# Appendix: When ions and hydrogen atoms remove more carbon together than apart

## A.1 Model and conventions

A film of hydrogen-free amorphous carbon is exposed to H atoms with flux $\Gamma_H$ and to Ar$^+$ ions with flux $\Gamma_i$. Fluxes and removal rates are counted per unit area and time, and removal rates count carbon atoms. The model rests on five premises.

1. Each surface site is either hydrogenated or bare. The hydrogenated fraction is the coverage $\theta$.
2. An H atom that arrives at a bare site hydrogenates it with probability $s$. H atoms that arrive at hydrogenated sites leave the coverage unchanged. A fully bare surface is therefore hydrogenated at the rate $A=s\Gamma_H$.
3. Hydrogenated sites lose carbon spontaneously at the rate $k\theta$ and through ions at the rate $\Gamma_iY\theta$. Each carbon atom lost in either way turns one hydrogenated site into a bare one.
4. Bare sites are sputtered at the rate $\Gamma_iY_0(1-\theta)$. Each such event exposes another bare site, so it leaves $\theta$ unchanged.
5. The parameters $A$, $k$, $\Gamma_i$, $Y$ and $Y_0$ are positive and do not depend on $\theta$. A parameter keeps its value in every run in which its particles are present.

With $N$ surface sites per unit area, the coverage obeys

$$N\frac{d\theta}{dt}=A(1-\theta)-(k+\Gamma_iY)\theta .$$

From any initial value $\theta(0)$ it relaxes exponentially, with rate constant $(A+k+\Gamma_iY)/N$, to

$$\theta=\frac{A}{A+k+\Gamma_iY}.$$

From here on, $\theta$ denotes this steady value with both beams on. Three runs are compared, each at its own steady coverage.

- **Combined run.** Both fluxes are on, and the removal rate is
$$R=k\theta+\Gamma_i\left[Y\theta+Y_0(1-\theta)\right].$$
- **Hydrogen run.** The ions are off. The coverage is $\theta_n=A/(A+k)$, and the removal rate is $R_n=k\theta_n$.
- **Ion run.** The H atoms are off, and the removal rate is called $R_i$.

The excess is defined as

$$\Delta=R-R_n-R_i .$$

Synergy is called positive if $\Delta>0$. The question is which condition on the parameters makes it so.

## A.2 An attempt that is wrong

**The derivation in this section contains an error, and its conclusion is false.** Quantities that carry the error have the subscript w.

*Step 1.* In the ion run no H atoms arrive, so the steady coverage is zero.

*Step 2.* The ions act through the yield $Y$ on hydrogenated sites. As there are none, the separate ion rate is

$$R_{i,\mathrm w}=\Gamma_iY\cdot 0=0 .$$

*Step 3.* The excess then becomes

$$\Delta_{\mathrm w}=R-R_n=k(\theta-\theta_n)+\Gamma_i\left[Y\theta+Y_0(1-\theta)\right].$$

*Step 4.* The two steady coverages satisfy

$$\frac1\theta-\frac1{\theta_n}=\frac{\Gamma_iY}{A},$$

and multiplication by $\theta\theta_n$ gives

$$\theta_n-\theta=\frac{\Gamma_iY}{A}\,\theta\theta_n .$$

The definition of $\theta_n$ gives $k\theta_n=A(1-\theta_n)$. Hence

$$k(\theta_n-\theta)=\Gamma_iY\theta(1-\theta_n).$$

*Step 5.* Insertion into step 3 yields

$$\Delta_{\mathrm w}=\Gamma_i\left[Y\theta\theta_n+Y_0(1-\theta)\right].$$

*Wrong conclusion.* Both terms in the bracket are positive, so synergy would be positive for every choice of the parameters, and no criterion would be needed.

## A.3 The symptom

Two limits give the conclusion away. In each of them the excess is known without any algebra.

**No hydrogen.** Let $A\to0$ at fixed $k>0$. The combined run turns into the ion run, and the hydrogen run removes nothing. Two identical runs are being compared, so the excess must vanish. The wrong formula has $\theta\to0$ and $\theta_n\to0$, and it gives

$$\Delta_{\mathrm w}\to\Gamma_iY_0 .$$

It thus reports a synergy between the ions and a beam that is switched off.

**Hydrogen without effect on removal.** Let $k\to0$ and set $Y=Y_0$. Hydrogenated sites then do not etch by themselves, and ions remove them exactly as they remove bare ones. The combined rate is $\Gamma_iY_0$ whatever the coverage, and the ion run has the same rate. The excess must vanish again. The wrong formula has $\theta_n\to1$ and gives

$$\Delta_{\mathrm w}\to\Gamma_i\left[Y_0\theta+Y_0(1-\theta)\right]=\Gamma_iY_0 .$$

Both limits leave the same remainder, $\Gamma_iY_0$. This is the rate at which ions sputter a fully bare surface, and it points to the term that is missing.

## A.4 The faulty line

The faulty line is step 2, $R_{i,\mathrm w}=0$. Step 1 is right: without H atoms the coverage equation reads $N\,d\theta/dt=-(k+\Gamma_iY)\theta$, and $\theta$ decays to zero. But zero coverage removes the yield $Y$ from the budget and leaves $Y_0$ in it. By premise 4, with $\theta=0$,

$$R_i=\Gamma_iY_0 .$$

The attempt also treats the same process in two ways. Step 3 credits the combined run with sputtering of its bare sites, $\Gamma_iY_0(1-\theta)$, while step 2 denies this process to the ion run, where every site is bare. The algebra in steps 4 and 5 is sound and can be kept.

## A.5 The mended derivation

With the ion run restored, the excess is

$$\Delta=k\theta+\Gamma_i\left[Y\theta+Y_0(1-\theta)\right]-k\theta_n-\Gamma_iY_0 .$$

The two terms $\Gamma_iY_0$ cancel, which leaves

$$\Delta=\Gamma_i\theta(Y-Y_0)-k(\theta_n-\theta).$$

The first term is the change in ion-driven removal caused by hydrogenation. The second is the spontaneous etching that is lost because ions lower the coverage from $\theta_n$ to $\theta$. By step 4 this loss equals $\Gamma_iY\theta(1-\theta_n)$. Therefore

$$\Delta=\Gamma_i\theta\left[Y-Y_0-Y(1-\theta_n)\right],$$

and finally

$$\boxed{\Delta=\Gamma_i\theta\,(Y\theta_n-Y_0)}$$

The prefactor $\Gamma_i\theta$ is positive, so the sign rests with the bracket:

$$\Delta>0\quad\Longleftrightarrow\quad Y\theta_n>Y_0 .$$

The coverage in the criterion is that of the hydrogen run, $\theta_n$, whereas the prefactor contains the coverage of the combined run, $\theta$.

Both limits of A.3 now come out right. For $A\to0$ the prefactor vanishes. For $k\to0$ and $Y=Y_0$ the bracket vanishes.

**A necessary condition.** Since $\theta_n<1$, positive synergy requires $Y>Y_0$. This condition is not sufficient, because a large $k$ makes $\theta_n$ small.

**Threshold in the spontaneous rate.** For $Y>Y_0$, insertion of $\theta_n=A/(A+k)$ turns the criterion into

$$k<k_c=A\left(\frac{Y}{Y_0}-1\right).$$

**Threshold in the hydrogen flux.** Solved for the flux instead, the same criterion reads

$$\Gamma_H>\Gamma_{H,c}=\frac{kY_0}{s\,(Y-Y_0)}\qquad(Y>Y_0).$$

**Role of the ion flux.** The ion flux is absent from the criterion. It sets the magnitude of the excess, as the explicit form shows:

$$\Delta=\frac{\Gamma_iA\,(Y\theta_n-Y_0)}{A+k+\Gamma_iY}.$$

At fixed yields, $|\Delta|$ grows with $\Gamma_i$ whenever the bracket is nonzero, and $\Delta$ tends to

$$\Delta_\infty=A\left(\theta_n-\frac{Y_0}{Y}\right).$$

A larger ion flux therefore amplifies an existing synergy or an existing deficit up to the ceiling $|\Delta_\infty|$, and it does not turn one into the other.

## A.6 The size of the error

Subtraction of the two results gives the error in closed form:

$$\Delta_{\mathrm w}-\Delta=\Gamma_iY_0 .$$

It depends neither on the hydrogen flux nor on the spontaneous rate. It grows in proportion to the ion flux, whereas the true excess saturates. For a nonzero excess, the ratio $\Gamma_iY_0/|\Delta|$ thus increases without bound as the ion flux is raised.

For a numerical example, the fluxes are set to $\Gamma_H=$ 10¹⁷ cm⁻² s⁻¹ and $\Gamma_i=$ 5 × 10¹⁵ cm⁻² s⁻¹. The remaining parameters are assumed and define a model film:

- hydrogenation probability $s=$ 0.01,
- ion yield of hydrogenated sites $Y=$ 0.3,
- sputtering yield of bare sites $Y_0=$ 0.2,
- carbon density $n_C=$ 10²³ cm⁻³,
- spontaneous rate $k=$ 10¹⁵ cm⁻² s⁻¹ in case I and $k=$ 10¹⁴ cm⁻² s⁻¹ in case II.

These values give $A=$ 1.00 × 10¹⁵ cm⁻² s⁻¹ and the threshold $k_c=$ 5.00 × 10¹⁴ cm⁻² s⁻¹. Case I lies above the threshold and case II below it. A rate $R$ kept up for a time $t$ removes the depth $Rt/n_C$. The table lists the depths for $t=$ 60 s at steady coverage.

| Quantity | Case I | Case II |
|---|---|---|
| Coverage in the hydrogen run, $\theta_n$ | 0.500 | 0.909 |
| Coverage in the combined run, $\theta$ | 0.286 | 0.385 |
| $Y\theta_n$, to be compared with $Y_0$ | 0.150 | 0.273 |
| Combined run (nm) | 8.57 | 7.38 |
| Hydrogen run (nm) | 3 | 0.545 |
| Ion run (nm) | 6 | 6 |
| Change in ion-driven removal (nm) | 0.857 | 1.15 |
| Lost spontaneous etching (nm) | 1.29 | 0.315 |
| True excess, $\Delta$ (nm) | −0.429 | 0.839 |
| Wrong excess, $\Delta_{\mathrm w}$ (nm) | 5.57 | 6.84 |
| Error divided by $\lvert\Delta\rvert$ | 14 | 7.15 |

In both cases the error is 6 nm, the full depth of the omitted ion run.

In case I the slip reverses the verdict. The true excess is negative: the two beams together remove less carbon than the two separate runs added up. Hydrogenation raises the ion-driven removal, since $Y>Y_0$, but the loss of spontaneous etching outweighs this gain. The wrong formula reports a positive synergy.

In case II the sign survives, because $Y\theta_n>Y_0$. The magnitude does not: the wrong excess is 8.15 times the true one.

In case I, a hydrogen flux above $\Gamma_{H,c}=$ 2.00 × 10¹⁷ cm⁻² s⁻¹ would make the excess positive, with the other parameters unchanged.

The plot below shows the true excess, as a depth removed in 60 s, against the spontaneous rate for three ion fluxes and in the limit of large ion flux, with $\Gamma_H=$ 10¹⁷ cm⁻² s⁻¹ and $s$, $Y$, $Y_0$ and $n_C$ held at the values of the model film. All curves cross zero at the same rate, $k_c=$ 5.00 × 10¹⁴ cm⁻² s⁻¹. A larger ion flux moves the excess further from zero on either side of this threshold, towards the ceiling $\Delta_\infty$, but leaves its sign unchanged.

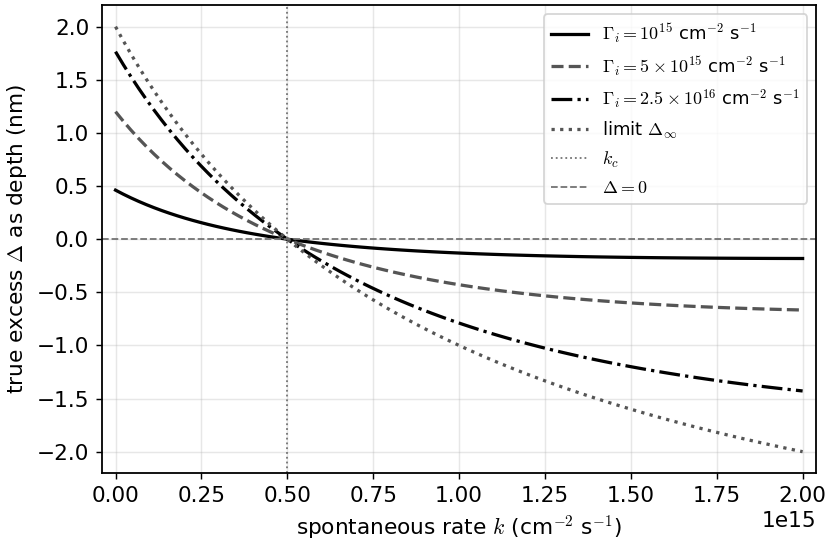

## A.7 The same slip in a ratio

Synergy can also be expressed by the ratio

$$Q=\frac{R}{R_n+R_i}=1+\frac{\Delta}{R_n+R_i}.$$

The criterion for $Q>1$ is again $Y\theta_n>Y_0$, since the denominator is positive. The slip replaces $Q$ by $Q_{\mathrm w}=R/R_n$. As $R>R_n$ by step 5, this ratio exceeds 1 for all parameters of the model.

The two ratios part most clearly when spontaneous etching is slow. For $k\to0$ the true ratio tends to a finite value,

$$Q\to1+\frac{A}{A+\Gamma_iY}\left(\frac{Y}{Y_0}-1\right),$$

whereas $Q_{\mathrm w}$ diverges, because $R_n\to0$ while $R$ stays finite. In the model film, case I has $Q=$ 0.952 and $Q_{\mathrm w}=$ 2.86. Case II has $Q=$ 1.13 and $Q_{\mathrm w}=$ 13.5. The slower spontaneous etching of case II thus raises the wrong ratio through its small denominator.

An excess that was formed without the ion run can be mended afterwards. The rate $\Gamma_iY_0$, measured on the same film with the same ion beam and the H atoms off, is subtracted from $\Delta_{\mathrm w}$. Positive synergy is established if

$$\Delta_{\mathrm w}>\Gamma_iY_0,$$

which by the result of A.5 is the same statement as $Y\theta_n>Y_0$.